# Repeated paste filling of a through-silicon via: the assumption that dried deposits take up no liquid

## Quantities and baseline

**Setting.** Copper nanoparticle paste, solid volume fraction $f=$ 30 percent. The dried deposit packs to a solid volume fraction $f_p=$ 55 percent.

**Conventions.**

- All volumes are divided by the via volume.
- $u_n$ is the open fraction after $n$ passes: the space above the deposit, with $u_0=1$. Pores inside the deposit are not counted in $u_n$.
- $1-u_n$ is the deposit volume, pores included.
- $s=f/f_p$ and $q=1-s$. From $f<f_p$ follows $0<s<1$.
- $\phi=1-f_p$ is the porosity of the deposit.

**One pass, baseline.** Paste fills the open space $u_n$ and carries in the solid volume $fu_n$. Drying packs this solid into the volume $fu_n/f_p=su_n$. Hence

$$u_{n+1}=u_n-su_n=q\,u_n,\qquad u_n=q^n=\left(1-\frac{f}{f_p}\right)^n .$$

In the setting $s=$ 0.545 and $q=$ 0.455.

## Where the assumption enters

The step "solid carried in $=fu_n$" sets the paste volume drawn into the via equal to the open space. From the second pass on, a dry porous deposit lies below the paste. Its pore volume is $\phi(1-u_n)$. The baseline therefore assumes that **these pores take up no liquid while paste is being supplied**.

Drop this assumption and keep the others:

- Liquid fills a fraction $\theta$ of the pore volume in each pass, with $0\le\theta\le1$ and the same $\theta$ every time.
- Particles do not enter the pores. They stay above the old deposit.
- Paste covers the via mouth during uptake, so fresh paste replaces the liquid that has moved down.
- The gas displaced from the pores leaves the via.
- Drying removes all liquid. Old and new deposit both have packing fraction $f_p$.

The supply condition matters. If the surplus paste is wiped off before uptake starts, the solid in the via stays at $fu_n$, and the baseline holds for any $\theta$.

## Volume balance with uptake

Write $x=\theta\phi$, the liquid taken up per unit volume of deposit. The paste volume drawn in is

$$V_{n+1}=u_n+x(1-u_n).$$

All its particles remain above the old deposit, so the new deposit has volume $sV_{n+1}$:

$$u_{n+1}=u_n-s\left[u_n+x(1-u_n)\right]=(q+sx)\,u_n-sx .$$

**Range.** The new deposit must fit into the open space: $sV_{n+1}\le u_n$, which is the same as $u_{n+1}\ge0$. If the balance gives a negative value, packed particles reach the mouth before uptake is complete. The via is then closed and $u_{n+1}=0$.

**Solution for $x<1$.** The fixed point of the recurrence is $u^*=-x/(1-x)$. The distance from it shrinks by the factor $q+sx$ per pass, and $1-u^*=1/(1-x)$. So

$$u_n=\frac{(q+sx)^n-x}{1-x}$$

as long as this is not negative. Setting $x=0$ returns $q^n$.

## First correction

Find the term linear in $x$ by following the extra solid.

1. In pass $j$ the pores draw in the extra paste volume $x(1-u_{j-1})$. To first order $u_{j-1}=q^{j-1}$.
2. The extra deposit is $sx(1-q^{j-1})$. It lowers the open fraction by this amount.
3. Each of the $n-j$ later passes multiplies this reduction by $q$.

Summing over the passes:

$$\delta u_n=-sx\sum_{j=1}^{n}q^{\,n-j}\left(1-q^{\,j-1}\right).$$

The two parts of the sum are $\sum_j q^{n-j}=(1-q^n)/s$ and $\sum_j q^{n-1}=nq^{n-1}$. Therefore

$$\boxed{\;u_n\simeq q^n-\theta\,(1-f_p)\,C_n,\qquad C_n=1-q^n-n\,s\,q^{n-1}\;}$$

**Reading $C_n$.** Since $q+s=1$, the terms $q^n$ and $nsq^{n-1}$ are the binomial probabilities of zero and one success in $n$ trials with success probability $s$. So $C_n$ is the probability of at least two successes.

- $C_1=0$: the first pass meets no deposit.
- $C_2=s^2$: the first pass makes the deposit, and the second uses its pores.
- $C_n\to1$ for $n\to\infty$, while $q^n\to0$. The correction overtakes the baseline value at some finite $n$ for any $\theta>0$.

## Sign and higher orders

Let $P_k=\binom nk s^kq^{n-k}$. Then $(q+sx)^n=\sum_kP_kx^k$ and $\sum_kP_k=1$, so

$$(q+sx)^n-x=\sum_{k=0}^nP_k(x^k-x)=P_0(1-x)-\sum_{k=2}^{n}P_k(x-x^k).$$

Division by $1-x$ gives

$$u_n=q^n-\sum_{k=2}^{n}P_k\left(x+x^2+\dots+x^{k-1}\right).$$

Consequences, while the via is open:

- Every correction term is negative. Uptake lowers the open fraction from the second pass on.
- The linear terms add up to $-xC_n$, as found above.
- For $n=2$ the sum stops at the linear term, so the boxed formula is the full answer of the model.
- For $n\ge3$ the boxed formula lies above the full answer when $x>0$.

## Size in the setting

Take an assumed uptake $\theta=$ 0.2. The porosity is $\phi=$ 0.450, hence $x=$ 0.0900. The results below are those of the model with this $\theta$.

In the second pass the open space is 45.5 percent of the via, and the paste drawn in is 50.4 percent. The difference has gone into the pores as liquid and left its particles above.

Open fraction in percent of the via volume:

| Pass $n$ | No uptake, $q^n$ | First correction included | Full balance |
|---|---|---|---|
| 1 | 45.5 | 45.5 | 45.5 |
| 2 | 20.7 | 18.0 | 18.0 |
| 3 | 9.39 | 4.28 | 4.15 |

After three passes the first correction is $-$5.11 percentage points. That is 54.4 percent of the baseline value.

**Effect on the pass count.** Let the target be an open fraction below 5 percent. Without uptake, three passes miss it and four reach it. With the assumed uptake, three passes suffice.

## Closure after finitely many passes

The baseline $q^n$ is positive for every finite $n$. With $0<x<1$ the via closes once $(q+sx)^n\le x$. Both logarithms are negative, so

$$n\ge n_c=\frac{\ln x}{\ln(q+sx)} .$$

For the assumed $\theta$, $n_c=$ 3.51, and the fourth pass closes the via. Closed means filled to the mouth with deposit: the pores still occupy the fraction $\phi$ of the via.

**Uptake needed for closure in pass three.** Set $u_3=0$ in the sum, with $P_2=3s^2q$ and $P_3=s^3$:

$$s^3x^2+(3s^2q+s^3)\,x-q^3=0 .$$

The positive root is

$$x_c=\frac{-(3s^2q+s^3)+\sqrt{(3s^2q+s^3)^2+4s^3q^3}}{2s^3}.$$

In the setting $x_c=$ 0.158, which corresponds to $\theta_c=x_c/\phi=$ 0.352. Since $u_3$ falls as $x$ grows, any larger uptake also closes the via by the third pass.

The open fraction $u_n$ after two, three and four passes is plotted against the uptake $\theta$ from the full balance, with $f=$ 30 percent and $f_p=$ 55 percent held fixed. The curve for three passes starts above the target of 5 percent, drops below it as $\theta$ grows and reaches zero at $\theta_c$. Four passes close the via at a smaller uptake, while two passes leave it open even at $\theta=1$.

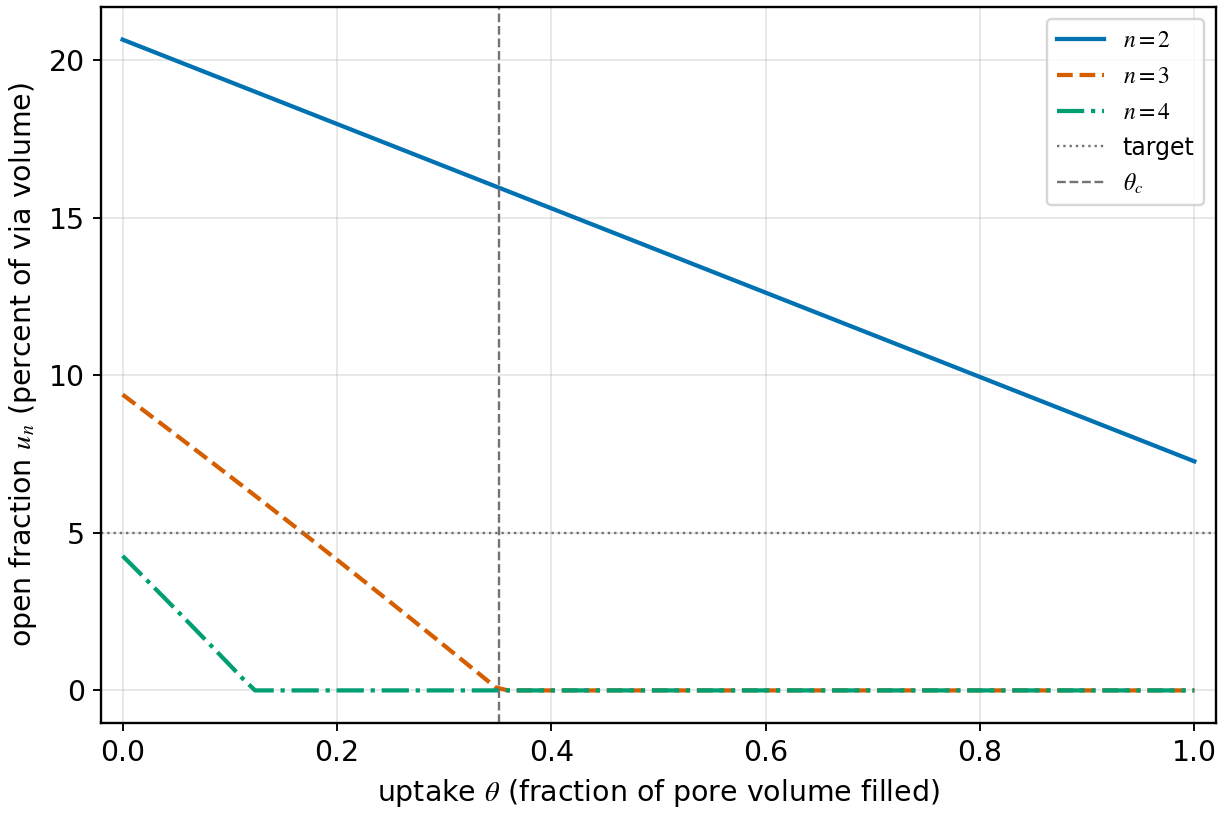

## Check: complete uptake

For $\theta=1$ there is a shorter route. Let $v_n=u_n+\phi(1-u_n)$ be all space not occupied by solid, pores included. Each pass draws in the paste volume $v_n$, with solid volume $fv_n$. Hence

$$v_{n+1}=(1-f)v_n,\qquad v_n=(1-f)^n .$$

Solving $v_n=\phi+f_pu_n$ for the open fraction:

$$u_n=\frac{(1-f)^n-(1-f_p)}{f_p}.$$

The general solution agrees: for $x=\phi$ one has $1-x=f_p$ and $q+sx=1-s(1-\phi)=1-sf_p=1-f$.

In the setting this limit gives 7.27 percent open after two passes, against 20.7 percent without uptake. The third pass closes the via.

## Finding the uptake from two readings

The first pass gives $u_1=q$, free of $\theta$. The second gives $u_2=q^2-\theta\phi s^2$. Eliminate $q$ and $s=1-u_1$:

$$\theta=\frac{u_1^2-u_2}{(1-f_p)(1-u_1)^2}.$$

**Example with made-up readings.** Let $u_1=$ 45 percent and $u_2=$ 17 percent, with $f_p$ as above. Then $\theta=$ 0.239.

**Sensitivity.** The derivatives are

$$\frac{\partial\theta}{\partial u_2}=-\frac{1}{(1-f_p)(1-u_1)^2},\qquad
\frac{\partial\theta}{\partial u_1}=\frac{2(u_1-u_2)}{(1-f_p)(1-u_1)^3}.$$

For these readings, raising $u_2$ by one percentage point lowers $\theta$ by 0.0735. Raising $u_1$ by one percentage point raises $\theta$ by 0.0748 to first order. If both readings are too high by the same small amount, the two shifts have opposite signs and partly cancel.